Largest alumina grain for crack-free polishing of β-Ga₂O₃: where does the diameter limit come from?

QUESTION

I am setting up a polish of β-Ga₂O₃ wafers with an alumina slurry and want a ceiling on the abrasive size, so that the grains do not crack the crystal. I was given this rule:

    d < √(4φλ/(πp)) · K²/H^(3/2)

Here φ is the projected area fraction of the load-bearing particles, p is the polishing pressure, K is the toughness and H is the hardness of the wafer. Cracking is said to start at a load λK⁴/H³ per particle.

Can someone derive this from the beginning, including the cracking load? I would also like to know whether d means the average grain or the largest one, what has to stay fixed when I change the grain size, and what happens if the particles do not share the load evenly. A worked number would help.

ANSWER

The rule follows from two statements: the particles together carry the applied load, and no particle may carry as much as the cracking load. The first gives a load per particle proportional to d². The second caps that load. If the pad presses on all particles with the same mean pressure, d is the diameter of the largest load-bearing particle.

1. Conventions

A is the nominal area of the wafer face. The pressure p is the normal force carried by the particles, divided by A. If the liquid or direct pad contact carries part of the applied force, that part is not in p.

The diameter d of a particle is that of the circle with the same projected area, so the projected area is πd²/4. The fraction φ is the summed projected area of the load-bearing particles divided by the same A. Particles that float in the slurry without carrying load do not count in φ.

H is the normal load on a plastic contact divided by its projected contact area. K is the critical stress intensity factor for a crack opened by tension. F is the load on one particle, and P_c is the load at which cracking starts.

2. Premises

(a) The load-bearing particles form a single layer between pad and wafer.

(b) The pad presses on each of them with the same mean pressure q, taken over the particle's projected area.

(c) Each particle touches the wafer through one hard corner that neither breaks nor blunts. The contact is plastic, with mean pressure H at every load.

(d) The contact creates a penny-shaped flaw below it. The flaw radius c is proportional to the contact radius a, so c = βa with constant β.

(e) A uniform tension θH, with constant θ, opens the flaw. Any effect of sliding on this tension is contained in θ.

(f) The wafer around the flaw is treated as an infinite, isotropic, linearly elastic solid, and neighbouring contacts do not affect each other.

Premises (a) and (b) give the load per particle. Premises (c) to (f) give the cracking load. A reader who already has a value of λ can skip section 4.

3. The load on one particle

Start with particles of one diameter d. If N of them carry load, the definition of φ reads

    φ = N · (πd²/4) / A

so the number per unit area is

    N/A = 4φ/(πd²)                                   (1)

The force balance is NF = pA, because equal particles under the same pressure q carry equal loads. Dividing by N and using (1),

    F = pA/N = πd²p/(4φ)                             (2)

At fixed p and φ, doubling the diameter leaves a quarter as many particles, and each carries four times the load.

Now let the sizes differ. Particle i has diameter d_i and, by premise (b), carries

    F_i = q · πd_i²/4                                (3)

Summing over all load-bearing particles gives

    pA = Σ F_i = q · Σ πd_i²/4 = qφA

and therefore

    q = p/φ                                          (4)

Inserting (4) in (3) gives F_i = πd_i²p/(4φ). This has the form of (2), with the particle's own diameter in place of the common one and with φ counted over all sizes together. The load rises with d_i, so the largest load-bearing particle carries the largest load. If it stays below P_c, so do all the others. This is why the limit applies to the largest grain and not to the average.

4. The load at which cracking starts

By premise (c), a particle under load F makes a contact of projected area F/H. Replacing this area by a circle of radius a,

    F = πa²H,   a = √(F/(πH))                        (5)

For a penny-shaped crack of radius c under an opening tension σ(r), the stress intensity factor in the solid of premise (f) is

    K_I = (2/√(πc)) · ∫₀ᶜ σ(r) r dr / √(c² − r²)

With uniform σ, substitute r = c sin t. Then dr = c cos t dt and √(c² − r²) = c cos t, so the integral becomes

    σ ∫₀^(π/2) c sin t dt = σc

and hence

    K_I = 2σ√(c/π)                                   (6)

Premises (d) and (e) set c = βa and σ = θH:

    K_I = 2θH√(βa/π)                                 (7)

By (5), a grows as F^(1/2), so K_I grows as F^(1/4). It starts from zero and rises steadily with load, which means that it reaches K at one definite load. Below that load the flaw does not extend.

Setting K_I = K in (7) and squaring,

    K² = 4θ²H²βa_c/π

    a_c = πK²/(4βθ²H²)                               (8)

The corresponding load follows from (5):

    P_c = πHa_c² = πH · π²K⁴/(16β²θ⁴H⁴)

    P_c = λK⁴/H³   with   λ = π³/(16β²θ⁴)            (9)

This is the cracking load in the rule, with λ expressed through the two constants of the flaw model.

The powers of K and H can be checked by units. K has the unit Pa·m^(1/2), H has the unit Pa, and a load has the unit Pa·m². For a product K^x H^y to be a load, the powers of pascal require x + y = 1 and the powers of metre require x/2 = 2. The solution is x = 4 and y = −3. Hence any model in which K and H are the only quantities with units must give K⁴/H³ times a pure number. The details of the flaw enter through λ.

A crystal may offer several flaw planes j, each with its own toughness K_j and constants β_j and θ_j. If (9) is applied to each plane, cracking starts at the smallest of the loads obtained. That smallest load is the P_c to use below.

5. The diameter limit

The polish is crack-free when the largest load-bearing particle satisfies F < P_c. With (2) and (9),

    πd²p/(4φ) < λK⁴/H³

Multiply by the positive quantity 4φ/(πp):

    d² < (4φλ/(πp)) · K⁴/H³

Both sides are positive, so taking the positive square root preserves the inequality:

    d < d* = √(4φλ/(πp)) · K²/H^(3/2)                (10)

This is the stated rule. Each step can be reversed, so under the premises d < d* is both necessary and sufficient for F < P_c. The inequality is strict because cracking starts at P_c itself.

There is also a geometric way to read (10). One and the same load passes through the particle's projected area at pressure q and through the contact area at pressure H:

    q · πd²/4 = H · πa²

so that d = 2a√(H/q). At the onset of cracking a = a_c, and therefore

    d* = 2a_c√(H/q)                                  (11)

Equation (8) gives the critical contact radius a_c. The pressure ratio H/q converts it into a particle diameter.

6. What has to stay fixed

Equation (10) limits d at given φ. If φ changes with grain size, that change has to be put in before solving for d. Suppose that

    φ = φ₀(d/d₀)^s

where φ₀ is the area fraction at a reference diameter d₀. Let D be the value of d* computed from (10) with φ₀. Equation (2) becomes

    F = (πd₀²p/(4φ₀)) · (d/d₀)^(2−s)

and, because P_c = πD²p/(4φ₀), the condition F < P_c reads

    (d/d₀)^(2−s) < (D/d₀)²                           (12)

Three cases follow.

• s < 2: there is an upper limit, d < d₀(D/d₀)^(2/(2−s)). For s = 0 it reduces to d < D.

• s = 2: the number of load-bearing particles per area, n = N/A, is fixed. The diameter drops out, since F = p/n. The condition becomes n > p/P_c, a demand on the number of particles and not on their size.

• s > 2: the exponent in (12) is negative, and the condition becomes a lower limit on d.

The pressure needs the same care. At fixed φ, raising p by a factor of 4 halves d*. If instead the pad holds q constant, (4) gives φ = p/q, and (10) becomes

    d* = √(4λ/(πq)) · K²/H^(3/2)

The polishing pressure has cancelled. In that case a higher p brings more particles into load and leaves the load on each one unchanged.

For the wafer, at fixed λ, p and φ, halving K divides d* by 4, and raising H by a factor of 4 divides d* by 8.

7. If the load is shared unevenly

Now replace premise (b), for particles of one diameter, by a spread of loads. Let the mean load F̄ be given by (2), since the force balance still holds for the mean, and assume the probability density

    w(F) = exp(−F/F̄)/F̄,   F ≥ 0

The fraction of load-bearing particles at or above the cracking load is

    f = ∫ w(F) dF from P_c to ∞ = exp(−P_c/F̄)

Equations (2) and (10) give P_c/F̄ = (d*/d)², so

    f = exp(−(d*/d)²)                                (13)

This fraction is positive for every d > 0. With such a spread no diameter excludes overloads completely, and a tolerated fraction ε has to be chosen, with 0 < ε < 1. Requiring f < ε and taking logarithms gives (d*/d)² > ln(1/ε), or

    d < d_ε = d*/√(ln(1/ε))                          (14)

At d = d*, equation (13) gives f = 1/e. The limit for even sharing therefore does not protect a polish with this load spread, and (14) takes its place.

The number of overloaded contacts per unit area at one instant is f times (1). At d = d_ε it equals 4φε/(πd_ε²).

8. Numerical illustration

Take alumina grains on a model oxide wafer that stands in for β-Ga₂O₃. Its hardness and toughness are assumed, so the results belong to the model and are not measured limits for the real crystal.

Given condition:
    polishing pressure p = 30 kPa

Assumed parameters:
    hardness H = 10 GPa
    toughness K = 0.5 MPa·m^(1/2)
    load-bearing area fraction φ = 0.0005
    tension constant θ = 0.1
    flaw constant β = 1

Equation (9) gives λ = 1.94 × 10⁴ and a cracking load

    P_c = λK⁴/H³ = 1.21 mN

The critical contact radius from (8) is a_c = 196 nm. The mean pressure on the particles from (4) is q = 60 MPa. The diameter limit (10) is then

    d* = 5.07 µm

Equation (11), evaluated with these values of a_c, H and q, gives 5.07 µm, in agreement.

Now consider a slurry whose main grains measure 1 µm but which also contains a few coarse grains of 8 µm. Let φ count both kinds, and let the pad press on them equally. Equation (3) gives

    main grain:     F = 0.0471 mN
    coarse grain:   F = 3.02 mN

The main grains stay below P_c and the coarse ones exceed it. This slurry cracks the model wafer although its main grains satisfy the rule.

The load on a grain rises as the square of its diameter and crosses the cracking load P_c at d* = 5.07 µm, between the two grain sizes of this slurry. Plotted is the load F from (3) against the grain diameter for even load sharing, with p = 30 kPa and φ = 0.0005 held fixed. The horizontal line is P_c for H = 10 GPa, K = 0.5 MPa·m^(1/2), θ = 0.1 and β = 1.

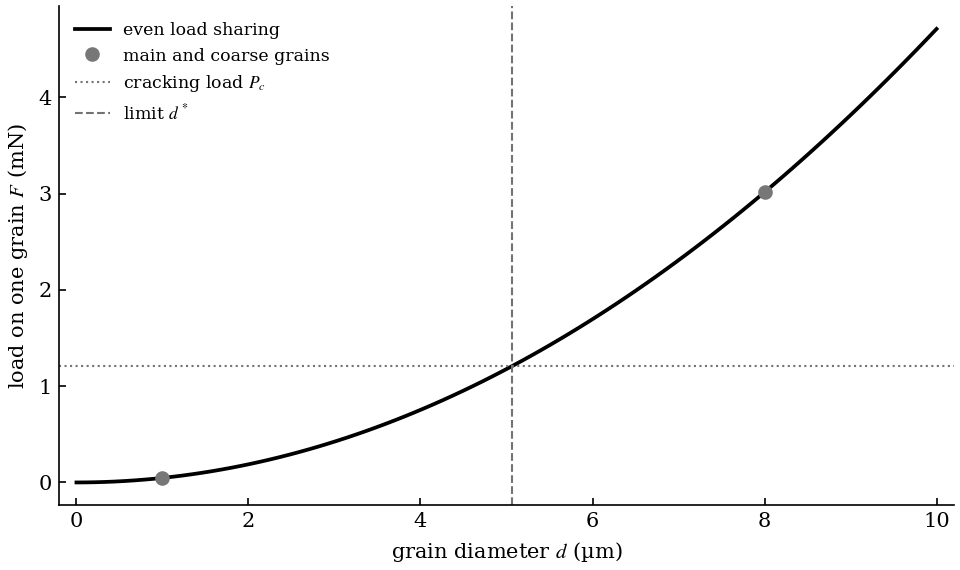

Finally, take a slurry of one grain size with the load spread of section 7 and a tolerated overload fraction ε = 10⁻⁶. Equation (14) lowers the diameter limit to

    d_ε = 1.36 µm

At that diameter, 0.0342 overloaded contacts per cm² are expected at any instant. Grains of 1 µm lie below this stricter limit too. For the model wafer, the ceiling is thus 5.07 µm on the largest grain with even load sharing, and 1.36 µm on the common diameter of a one-size slurry with the assumed load spread and tolerance.